# Carter–Valensi law for a swelling sorbent grain: margin comments

**The statement.** A spherical grain of calcium oxide takes up hydrogen chloride by

$$\mathrm{CaO(s)+2\,HCl(g)\rightarrow CaCl_2(s)+H_2O(g)}.$$

Diffusion of HCl through the chloride layer sets the rate. The converted fraction $X$ of the oxide then obeys

$$Z-(Z-1)(1-X)^{2/3}-\left[1+(Z-1)X\right]^{2/3}=\frac{2(Z-1)\,b\,D_e c_0\,t}{\rho R^2}.$$

The comments below fix the symbols, derive the law twice, list the premises of each route and draw consequences.

## Comments on the symbols

**On "$b$".** It is the number of moles of solid consumed per mole of gas consumed, so $b=1/2$ here. At fixed $X$ the law gives $t\propto 1/b$. Inserting the inverse ratio, 2, would therefore make each time too short by a factor of 4.

**On "$\rho$" and "$R$".** $\rho$ is the number of moles of CaO per volume of unreacted grain. $R$ is the radius at $t=0$, and it stays fixed in the formula while the grain grows.

**On "volume ratio $Z$".** $Z$ is the volume of product layer formed per volume of core consumed, with the pores of the layer counted in its volume. One mole of CaO gives one mole of CaCl₂. If the layer holds $\rho_p$ moles of CaCl₂ per volume, then $Z=\rho/\rho_p$. Swelling means $Z>1$.

**On "$D_e$" and "$c_0$".** $c$ is the HCl concentration in the pore gas, and $c_0$ is its value at the outer surface. $D_e$ is defined by Fick's law for the flux per total area of layer, $D_e\,\partial c/\partial r$, counted positive inward.

**On the two radii.** Let $r_c$ be the radius of the unreacted core and $r_o$ the outer radius of the grain. The core volume gives

$$r_c^3=R^3(1-X).$$

The consumed volume is replaced by $Z$ times as much product, so

$$r_o^3=r_c^3+Z(R^3-r_c^3)=R^3\left[1+(Z-1)X\right].$$

These relations explain the two brackets in the law: $(1-X)^{2/3}=r_c^2/R^2$ and $[1+(Z-1)X]^{2/3}=r_o^2/R^2$.

## Comments on the gas balance

**On "quasi-steady".** Both derivations use the premise that, at each instant, the same molar flow $Q$ of HCl crosses each sphere inside the layer and is consumed at the core. Two contributions are left out: gas stored in the pores, and gas carried outward by the moving layer. Both can be bounded for a layer that holds gas in its pores and adsorbs none.

*Storage.* With $V_0=4\pi R^3/3$, the layer volume is $ZXV_0$, so its pores hold at most $c_0ZXV_0$ moles. The reaction has consumed $\rho XV_0/b$ moles. The ratio of stored to consumed gas is at most $Zbc_0/\rho$.

*Carriage.* New product forms at the core and pushes the older layer outward. A product shell formed when the core radius was $a$ lies at a radius $r$ with

$$r^3=r_c^3+Z(a^3-r_c^3).$$

At fixed $a$, the volume inside this shell grows at $(Z-1)$ times the rate at which core volume disappears, which is $bQ/\rho$. The layer thus moves outward with the volume flow $(Z-1)bQ/\rho$ at each radius. It carries at most $c_0(Z-1)bQ/\rho$ moles of HCl per time, which is a fraction $(Z-1)bc_0/\rho$ of $Q$.

The law belongs to the limit in which $Zbc_0/\rho$ tends to zero at fixed $Z$. Both bounds vanish there.

## First derivation: follow the two surfaces

**Step 1, the profile at one instant.** A constant flow through concentric spheres requires

$$\frac{\partial}{\partial r}\left(r^2\frac{\partial c}{\partial r}\right)=0,\qquad c(r_c)=0,\quad c(r_o)=c_0.$$

The solution is

$$c(r)=c_0\,\frac{1/r_c-1/r}{1/r_c-1/r_o},$$

and the inward flow follows as

$$Q=4\pi r^2D_e\frac{\partial c}{\partial r}=\frac{4\pi D_ec_0}{1/r_c-1/r_o}.$$

**Step 2, the shrinking core.** Each mole of gas removes $b$ moles of oxide:

$$-4\pi\rho r_c^2\frac{dr_c}{dt}=bQ.$$

Multiplication by $(1/r_c-1/r_o)\,dt/(4\pi\rho)$ gives

$$-r_c\,dr_c+\frac{r_c^2}{r_o}\,dr_c=\frac{bD_ec_0}{\rho}\,dt.$$

**Step 3, the term that contains both radii.** The outer radius depends on $r_c$, so it may not be held fixed in the integration. Differentiating $r_o^3=ZR^3-(Z-1)r_c^3$ gives

$$r_o^2\,dr_o=-(Z-1)r_c^2\,dr_c,$$

and therefore

$$\frac{r_c^2}{r_o}\,dr_c=-\frac{r_o\,dr_o}{Z-1}.$$

The balance separates into one term for each surface:

$$-r_c\,dr_c-\frac{r_o\,dr_o}{Z-1}=\frac{bD_ec_0}{\rho}\,dt.$$

**Step 4, integration.** Both radii start at $R$. Hence

$$\frac{R^2-r_c^2}{2}-\frac{r_o^2-R^2}{2(Z-1)}=\frac{bD_ec_0t}{\rho}.$$

Multiplying by $2(Z-1)/R^2$ gives

$$(Z-1)+1-(Z-1)\frac{r_c^2}{R^2}-\frac{r_o^2}{R^2}=\frac{2(Z-1)bD_ec_0t}{\rho R^2}.$$

The first two terms add to $Z$. Inserting the radii in terms of $X$ gives the stated law.

**On the start.** At $t=0$ the layer has no thickness and $Q$ diverges. Step 2 removes this difficulty: after the multiplication, the coefficient of $dr_c$ is finite and vanishes at $r_c=r_o=R$.

## Second derivation: add up concentration over time

This route needs neither the instantaneous profile nor a differential equation for the core radius. It watches a sphere of fixed radius $r$ and sums what happens there.

**Step 1, a time-summed concentration.** Set $c=0$ inside the core and $c=c_0$ outside the grain, and define

$$U(r,t)=\int_0^t c(r,t')\,dt'.$$

At the present core surface the fixed sphere has been inside the core until now, so $U(r_c,t)=0$. At the present outer surface it has been outside the grain until now, so $U(r_o,t)=c_0t$. Therefore

$$c_0t=\int_{r_c}^{r_o}\frac{\partial U}{\partial r}\,dr.$$

**Step 2, why the moving limits add nothing.** A sphere with $r<R$ enters the layer when the core surface passes it, at a time $t_c(r)$. Then

$$U=\int_{t_c(r)}^{t}c\,dt'.$$

Differentiating the lower limit gives $-c(r,t_c)\,t_c'(r)$, which is zero because $c=0$ at the core surface.

A sphere with $r>R$ enters the layer when the outer surface reaches it, at a time $t_o(r)$. Then

$$U=c_0t_o(r)+\int_{t_o(r)}^{t}c\,dt'.$$

Differentiation gives $c_0t_o'(r)$ from the first term and $-c_0t_o'(r)$ from the limit. They cancel.

In both regions what remains is the time integral of $\partial c/\partial r$. By Fick's law,

$$\frac{\partial U}{\partial r}=\frac{G(r,t)}{4\pi D_er^2},$$

where $G$ is the number of moles of HCl that have crossed the sphere inward since it entered the layer.

**Step 3, count the gas by volumes.** For $r<R$, the gas that has crossed consumed the oxide between $r_c$ and $r$:

$$G=\frac{4\pi\rho}{3b}\,(r^3-r_c^3).$$

For $r>R$, the grain volume has grown by $4\pi(r_o^3-r^3)/3$ since the sphere entered the layer. This growth is $(Z-1)$ times the core volume consumed in the same interval:

$$G=\frac{4\pi\rho}{3b}\,\frac{r_o^3-r^3}{Z-1}.$$

At $r=R$ both expressions equal $4\pi\rho R^3X/(3b)$, the gas consumed since the start.

**Step 4, integrate over radius.** Write $x=r/R$, $x_c=r_c/R$ and $x_o=r_o/R$. Then

$$\frac{bD_ec_0t}{\rho R^2}=\frac13\left[\int_{x_c}^{1}\frac{x^3-x_c^3}{x^2}\,dx+\frac{1}{Z-1}\int_1^{x_o}\frac{x_o^3-x^3}{x^2}\,dx\right].$$

The two integrals are

$$\int_{x_c}^{1}\frac{x^3-x_c^3}{x^2}\,dx=\frac12-\frac32x_c^2+x_c^3,$$

$$\int_1^{x_o}\frac{x_o^3-x^3}{x^2}\,dx=\frac12-\frac32x_o^2+x_o^3.$$

**Step 5, remove the cubes.** Since $x_c^3=1-X$ and $x_o^3=1+(Z-1)X$,

$$x_c^3+\frac{x_o^3}{Z-1}=\frac{Z}{Z-1}.$$

The conversion $X$ cancels from this sum. The constants contribute

$$\frac12+\frac{1}{2(Z-1)}=\frac{Z}{2(Z-1)}.$$

Together these terms give $3Z/[2(Z-1)]$, and the balance becomes

$$\frac{bD_ec_0t}{\rho R^2}=\frac12\left[\frac{Z}{Z-1}-x_c^2-\frac{x_o^2}{Z-1}\right].$$

Multiplication by $2(Z-1)$ gives the stated law again.

## What each route assumes

**Shared premises.**

- The grain stays spherical, with a sharp boundary between core and layer.
- $\rho$, $Z$, $D_e$ and $c_0$ are constant, and $D_e$ is the same throughout the layer.
- HCl follows Fick's law in the layer, and its flow is quasi-steady.
- The reaction at the core is irreversible and fast enough that $c=0$ there.
- No gas film outside the grain lowers the surface concentration below $c_0$.

**First route.** It solves for the concentration profile at each instant and turns the resulting flow into a differential equation for the surfaces. Its algebra holds for $Z>0$ with $Z\neq1$, so it also covers a layer that occupies less volume than the oxide it replaces.

**Second route.** It uses the continuity of $c$ at both moving surfaces, which makes the boundary terms vanish or cancel. It also uses the order in which fixed spheres enter the layer: the core surface moves inward and the outer surface moves outward. The count for $r>R$ therefore requires $Z>1$.

**If $c_0$ varies in time.** In the first route, $c_0\,dt$ stands alone on the right and integrates to $\int_0^t c_0\,dt'$. In the second, $U(r_o,t)$ becomes this same integral, and the boundary terms at $t_o(r)$ still cancel. With the other premises kept, $c_0t$ is replaced by $\int_0^t c_0\,dt'$ in the law.

## Comments on consequences

Let $\tau=bD_ec_0t/(\rho R^2)$ denote the scaled time.

**On solving for $X$.** Differentiating the law gives

$$\frac{d\tau}{dX}=\frac13\left\{(1-X)^{-1/3}-\left[1+(Z-1)X\right]^{-1/3}\right\}.$$

For $0<X<1$ and $Z>0$ the right side is positive. Each time up to completion thus belongs to one conversion. The right side also increases with $Z$, so a larger $Z$ lengthens the time to any given $X>0$ when the other parameters are fixed.

**On "$Z=1$".** Both sides of the law vanish there, so the law must first be divided by $2(Z-1)$. The limit is

$$\tau=\frac12\left[1-(1-X)^{2/3}-\frac23X\right],$$

or, equivalently,

$$1-3(1-X)^{2/3}+2(1-X)=6\tau.$$

The second route gives the same result directly: with $r_o=R$, its integral beyond $R$ is absent.

**On the early stage.** In an expansion of the left side about $X=0$, the constant and linear terms cancel. The quadratic term is $Z(Z-1)X^2/9$. To leading order,

$$X=\sqrt{\frac{18\,\tau}{Z}}.$$

Conversion starts with the square root of time, and swelling lowers its coefficient.

**On completion.** Setting $X=1$ and factoring with $z=Z^{1/3}$ gives

$$\tau_1=\frac{Z-Z^{2/3}}{2(Z-1)}=\frac{1}{2\left(1+Z^{-1/3}+Z^{-2/3}\right)}.$$

This is finite although $Q$ tends to zero with the core radius. Near the end the leading term is

$$\tau_1-\tau=\frac12(1-X)^{2/3}.$$

At $Z=1$ the completion time is $\tau_1=1/6$. As $Z$ grows without bound, $\tau_1$ approaches $1/2$. At fixed $b$, $D_e$, $c_0$, $\rho$ and $R$, swelling can therefore lengthen completion by less than a factor of 3.

Every curve levels off as the core surface nears the centre, so the time to completion stays finite. Plotted is the scaled time $\tau$ at which the core surface has moved inward by the fraction $1-r_c/R$ of the initial radius, with $Z$ held fixed along each curve. The end points are the completion times $\tau_1$, which rise with $Z$ from 1/6 at $Z=1$ towards the limit 1/2.

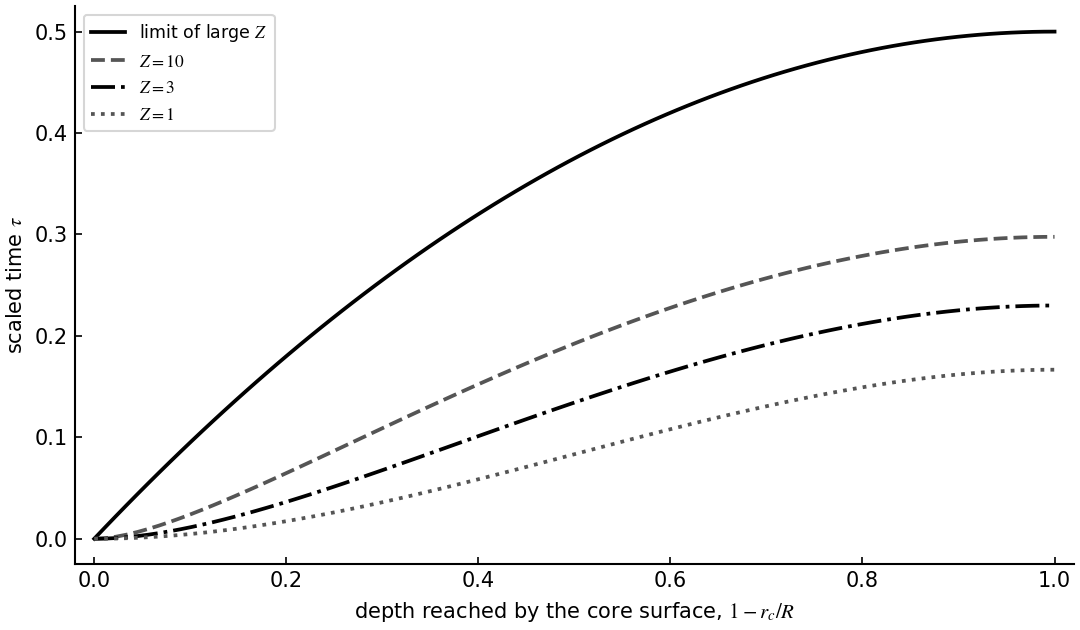

## A worked model grain

Take a model grain with the stoichiometry above and an initial radius of 500 nm. The gas is at 700 K with an HCl partial pressure of 1000 Pa. The assumed parameters are $Z=$ 3, $\rho=$ 0.06 mol/cm³ and $D_e=$ 10⁻⁷ cm²/s. The times below are results of this model.

For an ideal gas, $c_0=p/(N_Ak_BT)=$ 0.172 mol/m³. The storage bound $Zbc_0/\rho$ is 4.30 × 10⁻⁶, and the carriage bound $(Z-1)bc_0/\rho$ is 2.86 × 10⁻⁶.

The time unit is $\rho R^2/(bD_ec_0)=$ 1.75 × 10⁴ s. Multiplying it by $\tau$ gives the table. The last column keeps all other parameters and sets $Z=1$.

| Conversion $X$ | Time with swelling (s) | Time with $Z=1$ (s) |
|---:|---:|---:|
| 1/4 | 169 | 68.5 |
| 1/2 | 666 | 320 |
| 3/4 | 1590 | 901 |
| 1 | 4020 | 2910 |

Completion takes 1.38 times as long as with $Z=1$. The final outer radius is $RZ^{1/3}=$ 721 nm.

**On reading the law backwards.** For an exposure of 1000 s, the scaled time is $\tau=$ 0.0573. The root of the law between $X=0$ and $X=1$ is $X=$ 0.608. The core radius is then $R(1-X)^{1/3}=$ 366 nm and the outer radius is $R[1+(Z-1)X]^{1/3}=$ 652 nm. Their difference gives a layer thickness of 286 nm.